\section*{Problem (30 marks)}

An electron moves in a polar gate-oxide crystal with several longitudinal optical (LO) branches. Let $\hat{\mathbf q}=\mathbf q/q$ and $\varepsilon(\omega)=\hat{\mathbf q}\cdot\boldsymbol\varepsilon(\omega)\cdot\hat{\mathbf q}$, with $\boldsymbol\varepsilon$ the relative dielectric tensor of the lattice and its bound electrons. Show that the LO frequencies $\omega_j$ are the positive zeros of $\varepsilon(\omega)$, that the coupling constants obey
\begin{equation}
|g_j(\mathbf q)|^2=\frac{e^2\hbar}{\varepsilon_0Vq^2}\,\frac{1}{\left|\partial\varepsilon/\partial\omega\right|_{\omega_j}},
\label{eq:g}
\end{equation}
and that
\begin{equation}
\sum_j\frac{2|g_j(\mathbf q)|^2}{\hbar\omega_j}=\frac{e^2}{\varepsilon_0Vq^2}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\label{eq:sum}
\end{equation}
(a) Derive the result from lattice dynamics (10 marks). (b) Derive it from the response to a test charge (10 marks). (c) State what each route assumes (4 marks). (d) Evaluate the couplings for a uniaxial model oxide (6 marks).

\section*{Conventions and common premises}

SI units are used. The electron has charge $-e$ with $e>0$, the crystal has volume $V$ and periodic boundaries, and fields vary as $e^{-i\omega t}$. A field is expanded as $f(\mathbf r)=\sum_{\mathbf q}f_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. The coupling constants are defined by
\begin{equation}
H_{ep}=\sum_{\mathbf q,j}g_j(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\left(a_{\mathbf qj}+a^\dagger_{-\mathbf qj}\right),\qquad g_j(-\mathbf q)=g_j(\mathbf q)^*,
\label{eq:H}
\end{equation}
where $\mathbf r$ is the electron position and the second relation makes $H_{ep}$ Hermitian.

The wavevector is small compared with a reciprocal lattice vector, so phonon frequencies and effective charges take their limits for $q\to0$ along $\hat{\mathbf q}$. It is also large compared with $\omega/c$, so retardation is dropped and the macroscopic field is $\mathbf E=-\nabla\phi$. Its component along $\hat{\mathbf q}$ is then $E_{\mathbf q}=-iq\phi_{\mathbf q}$. The lattice is undamped. With the ions clamped, the electrons respond with a positive constant $\varepsilon_\infty=\hat{\mathbf q}\cdot\boldsymbol\varepsilon_\infty\cdot\hat{\mathbf q}$, and $\varepsilon_s=\varepsilon(0)$. There are no free carriers besides the electron considered.

\section*{(a) First derivation: lattice dynamics}

\textbf{Equations of motion.} Let $Q_k(\mathbf q)$, $k=1,\dots,n$, be the mass-weighted normal coordinates of the lattice at zero macroscopic field, with frequencies $\Omega_k>0$ and kinetic energy $\frac12\sum_{\mathbf q,k}|\dot Q_k|^2$. Let $z_k$ be the real effective charge of coordinate $k$ projected on $\hat{\mathbf q}$. The polarisation along $\hat{\mathbf q}$ and the equation of motion are
\begin{equation}
P_{\mathbf q}=\frac1{\sqrt V}\sum_kz_kQ_k+\varepsilon_0(\varepsilon_\infty-1)E_{\mathbf q},\qquad
\ddot Q_k=-\Omega_k^2Q_k+\sqrt V\,z_kE_{\mathbf q}.
\label{eq:eom}
\end{equation}
The same $z_k$ stands in both relations because both follow from the energy $-V\sum_{\mathbf q}P^{\rm ion\,*}_{\mathbf q}E_{\mathbf q}$ of the ionic polarisation in the field.

Coordinates with $z_k=0$ produce no field and are omitted. If several coordinates share a frequency, an orthogonal rotation among them puts the whole charge into one, and the others are omitted too. The remaining $\Omega_k$ are distinct and all $z_k$ are nonzero.

\textbf{Dielectric function.} For a field of frequency $\omega$, equation \eqref{eq:eom} gives $Q_k=\sqrt V z_kE_{\mathbf q}/(\Omega_k^2-\omega^2)$. Inserting this in $P_{\mathbf q}=\varepsilon_0(\varepsilon-1)E_{\mathbf q}$ yields
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+\sum_k\frac{s_k^2}{\Omega_k^2-\omega^2},\qquad s_k=\frac{z_k}{\sqrt{\varepsilon_0}}.
\label{eq:eps}
\end{equation}
Its derivative is
\begin{equation}
\frac{\partial\varepsilon}{\partial\omega}=2\omega\sum_k\frac{s_k^2}{(\Omega_k^2-\omega^2)^2}>0\qquad(\omega>0).
\label{eq:deps}
\end{equation}
Between neighbouring poles $\varepsilon$ rises from $-\infty$ to $+\infty$, and above the highest pole it rises from $-\infty$ to $\varepsilon_\infty>0$. Below the lowest pole it is positive. Thus there are $n$ positive zeros, one in each gap between poles and one above the highest pole.

\textbf{Free longitudinal vibrations.} Without free charge, $\varepsilon_0E_{\mathbf q}+P_{\mathbf q}=0$, and therefore
\begin{equation}
E_{\mathbf q}=-\frac{1}{\varepsilon_0\varepsilon_\infty\sqrt V}\sum_kz_kQ_k.
\label{eq:E}
\end{equation}
Substitution in \eqref{eq:eom} gives $\ddot Q=-KQ$ with the real symmetric matrix
\begin{equation}
K_{kl}=\Omega_k^2\delta_{kl}+\frac{s_ks_l}{\varepsilon_\infty}.
\label{eq:K}
\end{equation}
It is positive definite, so its eigenvalues can be written $\omega_j^2$ with $\omega_j>0$. Let $u_j$ be the normalised real eigenvectors, with components $u_{jk}$, and let $s\cdot u_j=\sum_ks_ku_{jk}$. Then
\begin{equation}
(\Omega_k^2-\omega_j^2)\,u_{jk}=-\frac{s_k\,(s\cdot u_j)}{\varepsilon_\infty}.
\label{eq:eig}
\end{equation}
Suppose that $s\cdot u_j=0$. Since the $\Omega_k$ are distinct, \eqref{eq:eig} leaves $u_j$ with a single nonzero component, for which $s\cdot u_j\neq0$. This contradiction shows that $s\cdot u_j\ne0$. The right side of \eqref{eq:eig} is then nonzero, so $\omega_j\ne\Omega_k$ for every $k$. No eigenvalue is repeated, because a repeated one would admit an eigenvector orthogonal to $s$.

Divide \eqref{eq:eig} by $\Omega_k^2-\omega_j^2$, multiply by $s_k$, sum over $k$ and cancel $s\cdot u_j$:
\begin{equation}
1=-\frac1{\varepsilon_\infty}\sum_k\frac{s_k^2}{\Omega_k^2-\omega_j^2}
\quad\Longleftrightarrow\quad\varepsilon(\omega_j)=0.
\end{equation}
The $n$ distinct eigenfrequencies are thus the $n$ positive zeros of $\varepsilon$. The normalisation $\sum_ku_{jk}^2=1$, with \eqref{eq:eig} and \eqref{eq:deps}, gives
\begin{equation}
1=\frac{(s\cdot u_j)^2}{\varepsilon_\infty^2}\sum_k\frac{s_k^2}{(\Omega_k^2-\omega_j^2)^2}
\quad\Rightarrow\quad
(s\cdot u_j)^2=\frac{2\omega_j\varepsilon_\infty^2}{(\partial\varepsilon/\partial\omega)_{\omega_j}}.
\label{eq:su}
\end{equation}

\textbf{Coupling.} The independent oscillators are quantised by
\begin{equation}
Q_k(\mathbf q)=\sum_ju_{jk}\sqrt{\frac{\hbar}{2\omega_j}}\left(a_{\mathbf qj}+a^\dagger_{-\mathbf qj}\right).
\end{equation}
From $E_{\mathbf q}=-iq\phi_{\mathbf q}$ the electron energy component is $-e\phi_{\mathbf q}=-ieE_{\mathbf q}/q$. With \eqref{eq:E} and comparison with \eqref{eq:H},
\begin{equation}
g_j(\mathbf q)=\frac{ie}{q\,\varepsilon_\infty}\sqrt{\frac{\hbar}{2\omega_j\varepsilon_0V}}\;(s\cdot u_j).
\label{eq:gj}
\end{equation}
Reversing $\mathbf q$ reverses $\hat{\mathbf q}$ and hence $s$, while $K$ and $u_j$ stay the same. The imaginary $g_j$ changes sign, as \eqref{eq:H} requires. Squaring \eqref{eq:gj} and inserting \eqref{eq:su} gives \eqref{eq:g}.

\textbf{Sum rule.} Equation \eqref{eq:gj} and the spectral form $K^{-1}=\sum_ju_ju_j^{T}/\omega_j^2$ give
\begin{equation}
\sum_j\frac{2|g_j|^2}{\hbar\omega_j}=\frac{e^2}{\varepsilon_0Vq^2}\,\frac{1}{\varepsilon_\infty^2}\sum_j\frac{(s\cdot u_j)^2}{\omega_j^2}
=\frac{e^2}{\varepsilon_0Vq^2}\,\frac{s^{T}K^{-1}s}{\varepsilon_\infty^2}.
\label{eq:inv}
\end{equation}
Let $y=K^{-1}s$. The equation $Ky=s$ reads $\Omega_k^2y_k=s_k(1-s\cdot y/\varepsilon_\infty)$. Divide by $\Omega_k^2$, multiply by $s_k$ and sum, using $\sum_ks_k^2/\Omega_k^2=\varepsilon_s-\varepsilon_\infty$ from \eqref{eq:eps}:
\begin{equation}
s\cdot y=(\varepsilon_s-\varepsilon_\infty)\left(1-\frac{s\cdot y}{\varepsilon_\infty}\right)
\quad\Rightarrow\quad
s\cdot y=\frac{\varepsilon_\infty(\varepsilon_s-\varepsilon_\infty)}{\varepsilon_s}.
\end{equation}
Division by $\varepsilon_\infty^2$ gives $1/\varepsilon_\infty-1/\varepsilon_s$, and \eqref{eq:inv} becomes \eqref{eq:sum}.

\section*{(b) Second derivation: response to a test charge}

\textbf{Strategy.} The potential around a weak external charge is found twice, once from the phonon Hamiltonian with unknown $g_j$ and once from macroscopic electrostatics. Equating the two results determines the $|g_j|$.

\textbf{Phonon side.} The phonons are independent oscillators with $H_0=\sum_{\mathbf q,j}\hbar\omega_ja^\dagger_{\mathbf qj}a_{\mathbf qj}$, where $\omega_j$ is equal for $\mathbf q$ and $-\mathbf q$, the $\omega_j$ are distinct, and every retained $g_j$ is nonzero. Since $H_{ep}$ is the energy of a charge $-e$ in the lattice potential, that potential has the components
\begin{equation}
\phi^{\rm ph}_{\mathbf q}=-\frac1e\sum_jg_j(\mathbf q)\left(a_{\mathbf qj}+a^\dagger_{-\mathbf qj}\right).
\label{eq:phi}
\end{equation}
A prescribed classical charge density $\rho(\mathbf r,t)$ adds the energy
\begin{equation}
H'=\int\rho\,\phi^{\rm ph}\,d^3r=V\sum_{\mathbf q}\rho_{-\mathbf q}\,\phi^{\rm ph}_{\mathbf q}.
\end{equation}
In $H'$ the operator $a^\dagger_{\mathbf qj}$ is multiplied by $-V\rho_{\mathbf q}g_j(-\mathbf q)/e=-V\rho_{\mathbf q}g_j(\mathbf q)^*/e$. The Heisenberg equation for $a_{\mathbf qj}$, and the adjoint of the one for $a_{-\mathbf qj}$, are therefore
\begin{equation}
\dot a_{\mathbf qj}=-i\omega_ja_{\mathbf qj}+if_j,\qquad
\dot a^\dagger_{-\mathbf qj}=i\omega_ja^\dagger_{-\mathbf qj}-if_j,\qquad
f_j=\frac{V\rho_{\mathbf q}g_j^*}{e\hbar}.
\end{equation}
For a drive component varying as $e^{-i\omega t}$, with $\omega\neq\omega_j$, the forced expectation values satisfy $(\omega_j-\omega)\langle a_{\mathbf qj}\rangle=f_j$ and $(\omega_j+\omega)\langle a^\dagger_{-\mathbf qj}\rangle=f_j$. Their sum is
\begin{equation}
\langle a_{\mathbf qj}+a^\dagger_{-\mathbf qj}\rangle=\frac{2\omega_jf_j}{\omega_j^2-\omega^2}.
\end{equation}
Insertion in \eqref{eq:phi} gives the potential produced by the displaced lattice:
\begin{equation}
\langle\phi^{\rm ph}_{\mathbf q}\rangle=-\frac{2V\rho_{\mathbf q}}{e^2\hbar}\sum_j\frac{\omega_j|g_j|^2}{\omega_j^2-\omega^2}.
\label{eq:ind}
\end{equation}

\textbf{Macroscopic side.} Gauss's law $iqD_{\mathbf q}=\rho_{\mathbf q}$, with $D_{\mathbf q}=\varepsilon_0\varepsilon(\omega)E_{\mathbf q}$ along $\hat{\mathbf q}$ and $E_{\mathbf q}=-iq\phi_{\mathbf q}$, gives the total potential $\rho_{\mathbf q}/[\varepsilon_0q^2\varepsilon(\omega)]$. With clamped ions the same charge produces $\rho_{\mathbf q}/(\varepsilon_0q^2\varepsilon_\infty)$. The difference is the contribution of the lattice, so equating it to \eqref{eq:ind} yields
\begin{equation}
\frac1{\varepsilon_\infty}-\frac1{\varepsilon(\omega)}=\frac{2\varepsilon_0Vq^2}{e^2\hbar}\sum_j\frac{\omega_j|g_j|^2}{\omega_j^2-\omega^2}.
\label{eq:match}
\end{equation}

\textbf{Sum rule.} At $\omega=0$ each term on the right of \eqref{eq:match} becomes $|g_j|^2/\omega_j$. Multiplication by $e^2/(\varepsilon_0Vq^2)$ gives \eqref{eq:sum} directly.

\textbf{Individual couplings.} The positive poles of $1/\varepsilon$ in \eqref{eq:match} are the $\omega_j$, so these are the positive zeros of $\varepsilon$. Near one of them $\omega_j^2-\omega^2=(\omega_j-\omega)(\omega_j+\omega)$ gives
\begin{equation}
\frac1{\varepsilon(\omega)}=\frac{R_j}{\omega-\omega_j}+\text{regular terms},\qquad
R_j=\frac{\varepsilon_0Vq^2}{e^2\hbar}|g_j|^2.
\end{equation}
Inversion gives $\varepsilon(\omega)=(\omega-\omega_j)/R_j+O\big((\omega-\omega_j)^2\big)$. Hence $(\partial\varepsilon/\partial\omega)_{\omega_j}=1/R_j>0$, which is \eqref{eq:g}.

\section*{(c) What each route assumes}

\textbf{Both routes} use the common premises: small $q$ at fixed direction, electrostatic fields, an undamped harmonic lattice, linear coupling and a constant $\varepsilon_\infty$. The $g_j$ describe the coupling through the macroscopic potential.

\textbf{Route (a)} further assumes a finite set of ionic coordinates with effective charges $z_k$ that enter both the polarisation and the force. From these it derives the pole form \eqref{eq:eps}, the number and ordering of the LO modes, their eigenvectors and the phase of $g_j$.

\textbf{Route (b)} assumes the phonon Hamiltonian with distinct frequencies and the validity of the macroscopic relation $D_{\mathbf q}=\varepsilon_0\varepsilon E_{\mathbf q}$ for the test charge. It needs neither effective charges nor eigenvectors, and the form of $1/\varepsilon$ follows from the matching. It fixes $|g_j|$ and leaves the phase free. If several modes share a frequency, the same pole argument fixes the sum of their $|g_j|^2$.

\section*{(d) Uniaxial model oxide}

Let $\theta$ be the angle between $\mathbf q$ and the optic axis. Then
\begin{equation}
\varepsilon(\omega)=\sin^2\theta\;\varepsilon_\perp(\omega)+\cos^2\theta\;\varepsilon_\parallel(\omega).
\end{equation}
All material parameters here are assumed. Clamped-ion constants are 4.8 (perpendicular) and 4.4 (parallel). The perpendicular response has zero-field modes at 15 meV and 55 meV, which add 12 and 3 to its static constant. The parallel response has one mode at 40 meV, which adds 9. A mode that adds $\Delta_k$ contributes $\Delta_k\Omega_k^2/(\Omega_k^2-\omega^2)$.

For $\cos^2\theta=$ 0.25 the projected constants are $\varepsilon_\infty=$ 4.70 and $\varepsilon_s=$ 18.2. Define the dimensionless weight
\begin{equation}
C_j=\frac{2}{\omega_j(\partial\varepsilon/\partial\omega)_{\omega_j}},\qquad
\sum_jC_j=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s},
\end{equation}
where the sum follows from \eqref{eq:g} and \eqref{eq:sum}. The zeros of $\varepsilon$, with $V=$ 1000 nm$^3$ and $q=$ 0.5 nm$^{-1}$, give:

\begin{center}
\begin{tabular}{cccc}
$j$ & $\hbar\omega_j$ (meV) & $C_j$ & $|g_j|$ (meV)\\ \hline
1 & 20.5 & 0.0420 & 5.58\\
2 & 44.3 & 0.0149 & 4.89\\
3 & 71.5 & 0.101 & 16.2
\end{tabular}
\end{center}

The weights add up to 0.1578, and $1/\varepsilon_\infty-1/\varepsilon_s$ is 0.1578, as the sum rule demands.

The highest branch couples most strongly at every angle shown, while turning $\mathbf q$ towards the optic axis weakens the lowest branch and takes the middle one through a maximum. The curves give $|g_j|$ against $\cos^2\theta$ for the same oxide, with $V=$ 1000 nm$^3$ and $q=$ 0.5 nm$^{-1}$ held fixed; the vertical line marks the direction used in the table.

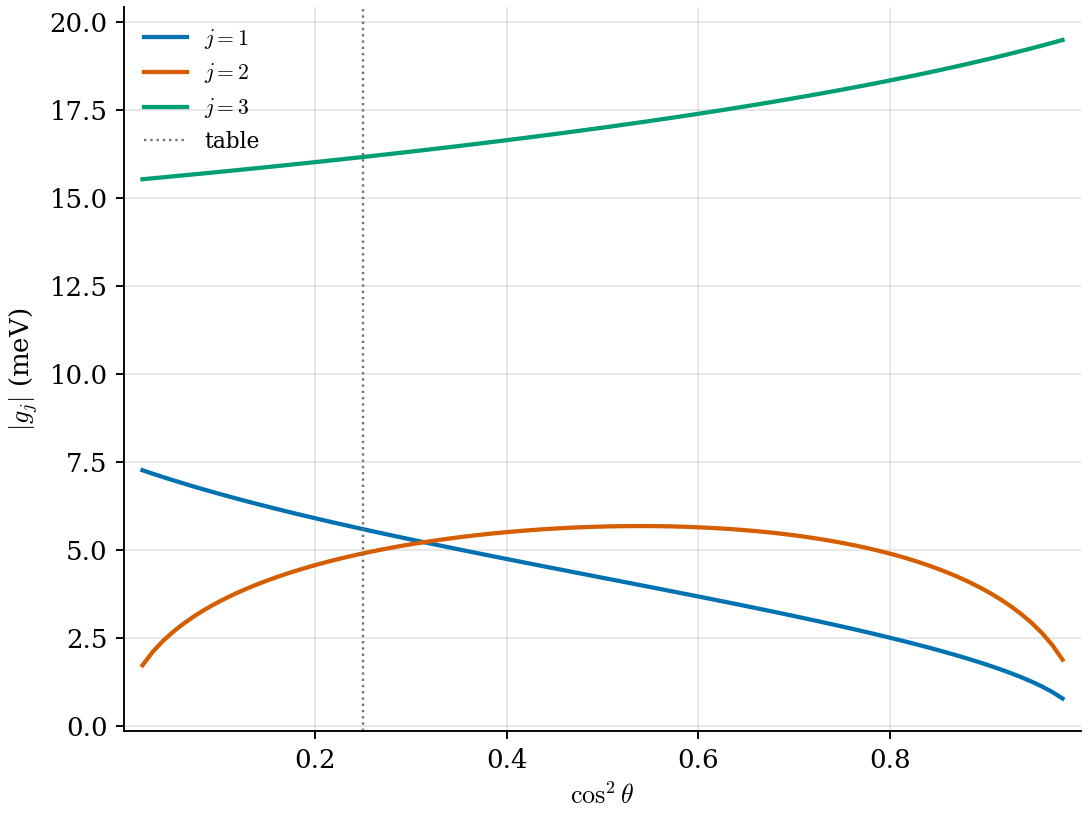

\textbf{One-mode limit.} For a single zero-field frequency $\omega_T$ and LO frequency $\omega_L$, $\varepsilon=\varepsilon_\infty(\omega^2-\omega_L^2)/(\omega^2-\omega_T^2)$. Its slope at $\omega_L$ is $2\varepsilon_\infty\omega_L/(\omega_L^2-\omega_T^2)$, and $\varepsilon_s=\varepsilon_\infty\omega_L^2/\omega_T^2$. Equation \eqref{eq:g} then becomes the Fröhlich coupling
\begin{equation}
|g|^2=\frac{e^2\hbar\omega_L}{2\varepsilon_0Vq^2}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\end{equation}